\section*{Exchange energy of the electron gas in a periodic cubic cell: solution key}

\textbf{Question.} A spin-unpolarised homogeneous electron gas is treated in Hartree--Fock theory in a periodic cube of side $L$, and the result is averaged over twists. (a) Write the exchange energy per electron as a sum over wave vectors $\mathbf q\neq 0$. (b) Give its value for the infinite gas. (c) Define the self-image potential of the cube. (d)--(f) Derive the finite-size error through order $L^{-2}$, before and after the self-image energy is added back. (g) Evaluate the errors for a model of a bcc lithium supercell.

\subsection*{Premises and conventions}

\begin{enumerate}
\item $e^2$ stands for $q_e^2/(4\pi\varepsilon_0)$, and $v_q=4\pi e^2/q^2$. The cell volume is $\Omega=L^3$. Cell vectors are $\mathbf R=L\mathbf n$ and reciprocal vectors are $\mathbf q=2\pi\mathbf n/L$, with $\mathbf n$ a vector of three integers.
\item Orbitals are plane waves with $\mathbf k=2\pi\mathbf n/L+\boldsymbol\theta$. The twist $\boldsymbol\theta$ is distributed uniformly over a cube of side $2\pi/L$. At each twist the state is the determinant in which both spin states are filled for $k<k_F$, with the same $k_F$ at every twist. The electron number therefore varies with $\boldsymbol\theta$; $N$ denotes its mean. An energy per electron is the twist average of the cell energy, divided by $N$.
\item A uniform background neutralises the cell. Distinct electrons interact through the periodic potential energy of zero cell average,
\begin{equation}
\psi(\mathbf r)=\frac1\Omega\sum_{\mathbf q\ne0}v_q\,e^{i\mathbf q\cdot\mathbf r}.
\label{psi}
\end{equation}
The series is summed with a factor $e^{-sq^2}$, and then $s\to0^+$.
\item The errors are expanded for $L\to\infty$ at fixed $k_F$.
\end{enumerate}

\subsection*{(a) Exchange energy as a sum over $\mathbf q$ [4 marks]}

The expectation value of $\tfrac12\sum_{i\neq j}\psi(\mathbf r_i-\mathbf r_j)$ in a determinant is a direct term minus an exchange term. The direct term contains the cell average of $\psi$, which is zero; the background terms vanish for the same reason. The exchange matrix element between plane waves of equal spin is $v_{|\mathbf k-\mathbf k'|}/\Omega$ for $\mathbf k\neq\mathbf k'$. It is zero for $\mathbf k=\mathbf k'$, because (\ref{psi}) has no $\mathbf q=0$ component. Hence
\begin{equation}
E_x(\boldsymbol\theta)=-\frac{1}{2\Omega}\sum_\sigma\sum_{\mathbf k\ne\mathbf k'}^{\rm occ}v_{|\mathbf k-\mathbf k'|}.
\label{ex}
\end{equation}

The cubes of side $2\pi/L$ centred on the reciprocal vectors fill $\mathbf k$ space without overlap. The twist average of a sum over $\mathbf k$ is therefore an integral:
\begin{equation}
\Big\langle\sum_{\mathbf k}F(\mathbf k)\Big\rangle_{\theta}=\Omega\int\frac{d^3k}{(2\pi)^3}F(\mathbf k).
\label{twist}
\end{equation}
With $F$ equal to the occupation, and a factor 2 for spin, this gives $N=\Omega k_F^3/(3\pi^2)$.

In (\ref{ex}) put $\mathbf k'=\mathbf k+\mathbf q$. For each $\mathbf q$, equation (\ref{twist}) turns the number of pairs into $\Omega V(q)/(2\pi)^3$ per spin. Here $V(q)$ is the common volume of two spheres of radius $k_F$ whose centres are a distance $q$ apart. For $q<2k_F$ this volume consists of two equal caps:
\begin{equation}
V(q)=2\int_{q/2}^{k_F}\pi(k_F^2-z^2)\,dz
=\frac{4\pi k_F^3}{3}\left(1-\frac{3q}{4k_F}+\frac{q^3}{16k_F^3}\right).
\end{equation}
For $q\ge2k_F$ it is zero. Define $S(q)=1-V(q)/V(0)$, so that
\begin{equation}
S(q)=\frac{3q}{4k_F}-\frac{q^3}{16k_F^3}\quad(q<2k_F),\qquad S(q)=1\quad(q\ge2k_F).
\label{S}
\end{equation}
This is the static structure factor of the infinite determinant for $q\neq0$. Since $2\Omega V(0)/(2\pi)^3=N$, the average of (\ref{ex}) divided by $N$ is
\begin{equation}
\varepsilon_x^{(0)}=\frac1{2\Omega}\sum_{\mathbf q\neq0}v_q\,[S(q)-1].
\label{e0}
\end{equation}
The superscript marks the energy from which the $\mathbf q=0$ term is missing. The twist average has put the structure factor of the infinite gas into the sum, so the remaining finite-size error comes from replacing an integral over $\mathbf q$ by this sum.

\subsection*{(b) Infinite gas [2 marks]}

Replacing the sum by its integral gives
\begin{equation}
\varepsilon_x^\infty=\frac12\int\frac{d^3q}{(2\pi)^3}v_q[S(q)-1]
=\frac{e^2}{\pi}\int_0^{2k_F}[S(q)-1]\,dq=-\frac{3e^2k_F}{4\pi}.
\label{einf}
\end{equation}
The three terms of $S-1$ contribute $\tfrac32k_F$, $-\tfrac14k_F$ and $-2k_F$ to the last integral. Parts (d)--(f) prove that (\ref{einf}) is the limit of (\ref{e0}).

For a function $f(q)$ define the difference between sum and integral,
\begin{equation}
D[f]=\frac1\Omega\sum_{\mathbf q\ne0}f(q)-\int\frac{d^3q}{(2\pi)^3}f(q).
\end{equation}
The required error is then
\begin{equation}
\varepsilon_x^{(0)}-\varepsilon_x^\infty=\tfrac12D[f],\qquad f(q)=v_q[S(q)-1].
\label{half}
\end{equation}
For $q<2k_F$,
\begin{equation}
f(q)=-\frac{4\pi e^2}{q^2}+\frac{3\pi e^2}{k_Fq}-\frac{\pi e^2q}{4k_F^3},
\label{f}
\end{equation}
and $f=0$ for $q\geq2k_F$. The sum thus has finitely many terms, and the integral converges at $q=0$.

\subsection*{(c) Self-image potential [4 marks]}

Let $\xi=\lim_{r\to0}[\psi(\mathbf r)-e^2/r]$. This is the potential energy of an electron in the field of its own periodic images and their background. To evaluate it, write $1/q^2=\int_0^\infty e^{-tq^2}dt$ and use the Poisson summation formula for Gaussians:
\begin{equation}
\frac1\Omega\sum_{\mathbf q}e^{-tq^2+i\mathbf q\cdot\mathbf r}
=\sum_{\mathbf R}\frac{e^{-|\mathbf r-\mathbf R|^2/4t}}{(4\pi t)^{3/2}}.
\label{poisson}
\end{equation}
After multiplication by $4\pi e^2$ and integration over $t$, the term $\mathbf R=0$ yields $e^2/r$. Subtracting it and setting $\mathbf r=0$ leaves
\begin{equation}
\xi=4\pi e^2\int_0^\infty B(t)\,dt,\qquad
B(t)=\sum_{\mathbf R\ne0}\frac{e^{-R^2/4t}}{(4\pi t)^{3/2}}-\frac1\Omega .
\label{xi}
\end{equation}
By (\ref{poisson}) at $\mathbf r=0$, the same function is
\begin{equation}
B(t)=\frac1\Omega\sum_{\mathbf q\neq0}e^{-tq^2}-\frac1{(4\pi t)^{3/2}}.
\label{B2}
\end{equation}
The first form shows that $B\to-1/\Omega$ for $t\to0$. The second shows that $B$ falls as $t^{-3/2}$ for $t\to\infty$. The integral therefore converges at both ends.

Set $t=L^2\tau/(4\pi)$ and $\vartheta(\tau)=\sum_{n=-\infty}^{\infty}e^{-\pi n^2\tau}$. Then $B=L^{-3}b(\tau)$ with
\begin{equation}
b(\tau)=\vartheta(\tau)^3-1-\tau^{-3/2},
\end{equation}
and (\ref{xi}) becomes
\begin{equation}
\xi=-\frac{\alpha e^2}{L},\qquad \alpha=-\int_0^\infty b(\tau)\,d\tau .
\label{alpha}
\end{equation}
The Poisson formula in one dimension is $\vartheta(1/\tau)=\sqrt\tau\,\vartheta(\tau)$. It gives the symmetry
\begin{equation}
b(1/\tau)=\tau^{3/2}b(\tau).
\label{sym}
\end{equation}
Mapping the interval $0<\tau<1$ onto $\tau>1$ with (\ref{sym}) turns (\ref{alpha}) into $\alpha=-\int_1^\infty(1+\tau^{-1/2})b\,d\tau$. The part $-\tau^{-3/2}$ of $b$ contributes $2+1$ to $\alpha$, so
\begin{equation}
\alpha=3-\int_1^\infty(1+\tau^{-1/2})\,[\vartheta(\tau)^3-1]\,d\tau .
\label{anum}
\end{equation}
Numerical integration gives $\alpha=2.8373$ for the simple cubic lattice of cells.

\subsection*{(d) The two singular terms [5 marks]}

The first two terms of (\ref{f}) diverge at $q=0$. To isolate them, choose a fixed length squared $s=1/k_F^2$, independent of $L$, and define
\begin{equation}
w_2(q)=\int_s^\infty e^{-tq^2}dt=\frac{e^{-sq^2}}{q^2},\qquad
w_1(q)=\frac1{\sqrt\pi}\int_s^\infty\frac{e^{-tq^2}}{\sqrt t}\,dt=\frac{\operatorname{erfc}(\sqrt s\,q)}{q}.
\end{equation}
They have the singularities $1/q^2$ and $1/q$, and they decay as Gaussians at large $q$. All integrands are positive, so sums and integrals may be interchanged. By (\ref{B2}),
\begin{equation}
D[w_2]=\int_s^\infty B(t)\,dt,\qquad D[w_1]=\frac1{\sqrt\pi}\int_s^\infty\frac{B(t)}{\sqrt t}\,dt .
\end{equation}

Extend both integrals to $t=0$ and subtract the added piece. For $0<t<s$, use the form (\ref{xi}) of $B$. Its term $-1/\Omega$ is integrated directly. Its Gaussian terms have $R\ge L$ and satisfy $e^{-R^2/4t}\le e^{-L^2/8s}e^{-R^2/8t}$, so they contribute at most $e^{-L^2/8s}$ times a bounded factor. Up to such exponentially small terms,
\begin{align}
D[w_2]&=\int_0^\infty B\,dt+\frac s\Omega,\label{d2}\\
D[w_1]&=\frac1{\sqrt\pi}\int_0^\infty\frac{B}{\sqrt t}\,dt+\frac{2}{\Omega}\sqrt{\frac s\pi}.\label{d1}
\end{align}

The integral in (\ref{d2}) is $\xi/(4\pi e^2)=-\alpha/(4\pi L)$. In (\ref{d1}) the substitution $t=L^2\tau/(4\pi)$ gives
\begin{equation}
\frac1{\sqrt\pi}\int_0^\infty\frac{B}{\sqrt t}\,dt=\frac1{2\pi L^2}\int_0^\infty\frac{b(\tau)}{\sqrt\tau}\,d\tau .
\end{equation}
Replace $\tau$ by $1/\tau$ and apply (\ref{sym}):
\begin{equation}
\int_0^\infty\tau^{-1/2}b(\tau)\,d\tau=\int_0^\infty\tau^{1/2}\,\tau^{3/2}b(\tau)\,\frac{d\tau}{\tau^2}
=\int_0^\infty b(\tau)\,d\tau=-\alpha .
\end{equation}
The same constant $\alpha$ thus governs both singularities, and the integral in (\ref{d1}) equals $-\alpha/(2\pi L^2)$.

\subsection*{(e) The remainder [4 marks]}

Write $f=-4\pi e^2w_2+(3\pi e^2/k_F)w_1+g$. For $q<2k_F$, equation (\ref{f}) gives
\begin{equation}
g(q)=-4\pi e^2\,\frac{1-e^{-sq^2}}{q^2}+\frac{3\pi e^2}{k_F}\,\frac{\operatorname{erf}(\sqrt s\,q)}{q}-\frac{\pi e^2q}{4k_F^3}.
\label{g}
\end{equation}
The first two terms are power series in $q^2$, hence smooth functions of $\mathbf q$. Their value at the origin is
\begin{equation}
g(0)=-4\pi e^2s+\frac{6\pi e^2}{k_F}\sqrt{\frac s\pi}.
\label{g0}
\end{equation}
At $q=2k_F$ both $S-1$ and $S'$ vanish by (\ref{S}). There $g$ and $g'$ are continuous and $g''$ has a finite jump.

The Fourier transform of $g$ is
\begin{equation}
\hat g(R)=\int\frac{d^3q}{(2\pi)^3}\,g\,e^{i\mathbf q\cdot\mathbf R}=\frac1{2\pi^2R}\int_0^\infty h(q)\sin(qR)\,dq,\qquad h=qg .
\end{equation}
Integrate by parts three times. The first boundary term vanishes since $h(0)=0$ and $h$ is continuous. The second vanishes since $\sin0=0$ and $h'$ is continuous. The third step leaves the finite values of $h''$ at $q=0$ and on the two sides of $q=2k_F$, together with a bounded integral over $h'''$. The integral over $q$ is therefore of order $R^{-3}$, and $\hat g(R)$ is of order $R^{-4}$.

With this decay, and the Gaussian decay of $g$ itself, the Poisson formula applies to $g$:
\begin{equation}
D[g]=\sum_{\mathbf R\neq0}\hat g(R)-\frac{g(0)}{\Omega}.
\label{dg}
\end{equation}
The term $-g(0)/\Omega$ appears because $D$ omits $\mathbf q=0$. Since $R=L|\mathbf n|$ and $\sum_{\mathbf n\ne0}|\mathbf n|^{-4}$ converges in three dimensions, the sum over $\mathbf R$ is of order $L^{-4}$.

\subsection*{(f) Result [4 marks]}

Combine (\ref{d2}), (\ref{d1}) and (\ref{dg}). The terms proportional to $1/\Omega$ add up to
\begin{equation}
\frac1\Omega\left[-4\pi e^2s+\frac{6\pi e^2}{k_F}\sqrt{\frac s\pi}-g(0)\right]=0
\end{equation}
by (\ref{g0}), so there is no error of order $L^{-3}$. What remains is
\begin{equation}
D[f]=\frac{\alpha e^2}{L}-\frac{3\alpha e^2}{2k_FL^2}+O(L^{-4}),
\end{equation}
and (\ref{half}) yields
\begin{equation}
\boxed{\;\varepsilon_x^{(0)}-\varepsilon_x^\infty=\frac{\alpha e^2}{2L}-\frac{3\alpha}{4}\,\frac{e^2}{k_FL^2}+O(L^{-4})\;}
\label{main}
\end{equation}

The leading term is $-\xi/2=1.419\,e^2/L$. It is positive: dropping $\mathbf q=0$ makes the exchange energy too high. The interaction of each electron with its own images adds $\xi/2$ per electron, the factor $\tfrac12$ preventing double counting between cells. With this energy restored,
\begin{equation}
\varepsilon_x^{(1)}=\varepsilon_x^{(0)}+\frac\xi2,\qquad
\varepsilon_x^{(1)}-\varepsilon_x^\infty=-\frac{3\alpha}{4}\,\frac{e^2}{k_FL^2}+O(L^{-4}).
\label{corr}
\end{equation}
The leading remaining error is negative and stems from the linear term $3q/(4k_F)$ of $S(q)$.

To express the orders in $N$, define $r_s$ by $\Omega/N=\tfrac{4\pi}3(r_sa_0)^3$, with $a_0$ the Bohr radius. Then $L=(4\pi N/3)^{1/3}r_sa_0$ and $k_F=(9\pi/4)^{1/3}/(r_sa_0)$, so $k_FL^2=4^{1/3}\pi N^{2/3}r_sa_0$. The two terms become
\begin{equation}
\frac{\alpha e^2}{2L}=\frac\alpha2\left(\frac3{4\pi}\right)^{1/3}\frac{e^2/a_0}{r_sN^{1/3}},\qquad
-\frac{3\alpha}{4}\frac{e^2}{k_FL^2}=-\frac{3\alpha}{4^{4/3}\pi}\,\frac{e^2/a_0}{r_sN^{2/3}}.
\end{equation}
At fixed density the error per electron falls as $N^{-1/3}$ before the correction and as $N^{-2/3}$ after it.

\subsection*{(g) Model of a bcc lithium supercell [5 marks]}

The supercell for a quantum Monte Carlo calculation is modelled as a cube of $3\times3\times3$ conventional bcc cells with one valence electron per site. The ions are replaced by the uniform background. The lattice parameter is an assumed round value, $a=3.5$~\AA. The results belong to this model.

Each conventional cell holds two sites, so the mean electron number is $N=54$ and $L=3a=10.5$~\AA. The density $2/a^3$ gives $k_F=(6\pi^2)^{1/3}/a=1.114$~\AA$^{-1}$, $r_s=3.26$ and $k_FL=11.69$.

The exchange energy can also be summed directly. With $q=2\pi|\mathbf n|/L$, equation (\ref{e0}) reads
\begin{equation}
\varepsilon_x^{(0)}=\frac{e^2}{2\pi L}\sum_{\mathbf n\neq0}\frac{S(2\pi|\mathbf n|/L)-1}{|\mathbf n|^2}.
\end{equation}
Terms with $q\ge2k_F$ vanish, which leaves $|\mathbf n|^2<(k_FL/\pi)^2=13.85$. The values $|\mathbf n|^2=1,2,3,4,5,6,8,9,10,11,12,13$ occur for $6,12,8,6,24,24,12,30,24,24,8,24$ integer vectors, and 7 does not occur. The energies per electron are:

\begin{center}
\begin{tabular}{lr}
Quantity & Energy (eV)\\ \hline
$\varepsilon_x^\infty$ from (\ref{einf}) & $-3.8284$\\
$\varepsilon_x^{(0)}$ from the direct sum & $-2.1316$\\
Error before correction, $\varepsilon_x^{(0)}-\varepsilon_x^\infty$ & $1.6968$\\
Self-image energy $\xi/2$ & $-1.9455$\\
Error after correction, $\varepsilon_x^{(1)}-\varepsilon_x^\infty$ & $-0.2488$\\
Leading term of (\ref{corr}) & $-0.2496$
\end{tabular}
\end{center}

The last two rows differ by $0.80$~meV per electron, which is the sum of all higher terms in (\ref{corr}) for this cell. Adding $\xi/2$ and subtracting the leading term of (\ref{corr}) therefore reduces the error from $1.70$~eV to $0.80$~meV per electron.

The plot below shows the magnitudes of the errors before and after the self-image correction, from the direct sum, against the side of the cube at fixed $a=3.5$~\AA{} and hence fixed $k_F$, together with the leading term of each. Before the correction the error lies below $\alpha e^2/(2L)$ and approaches it slowly as the cube grows. After the correction it falls more steeply and nearly coincides with its leading term, even for the smallest cubes shown.

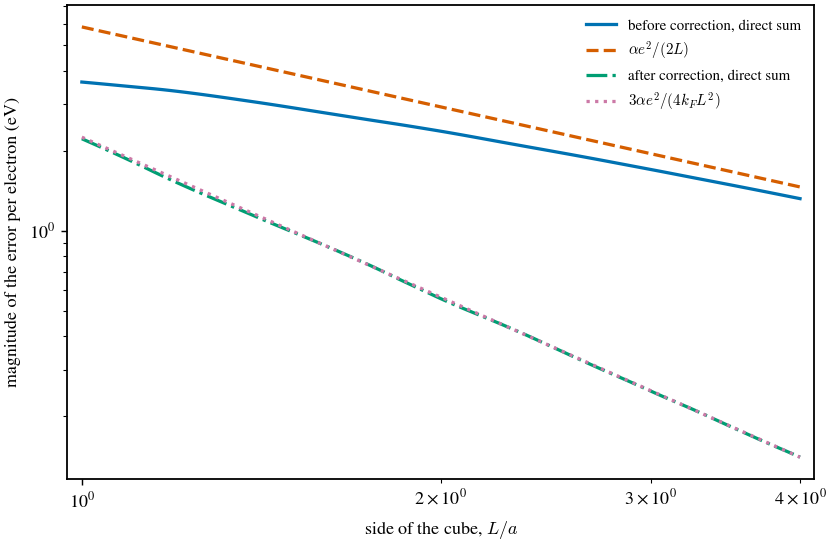

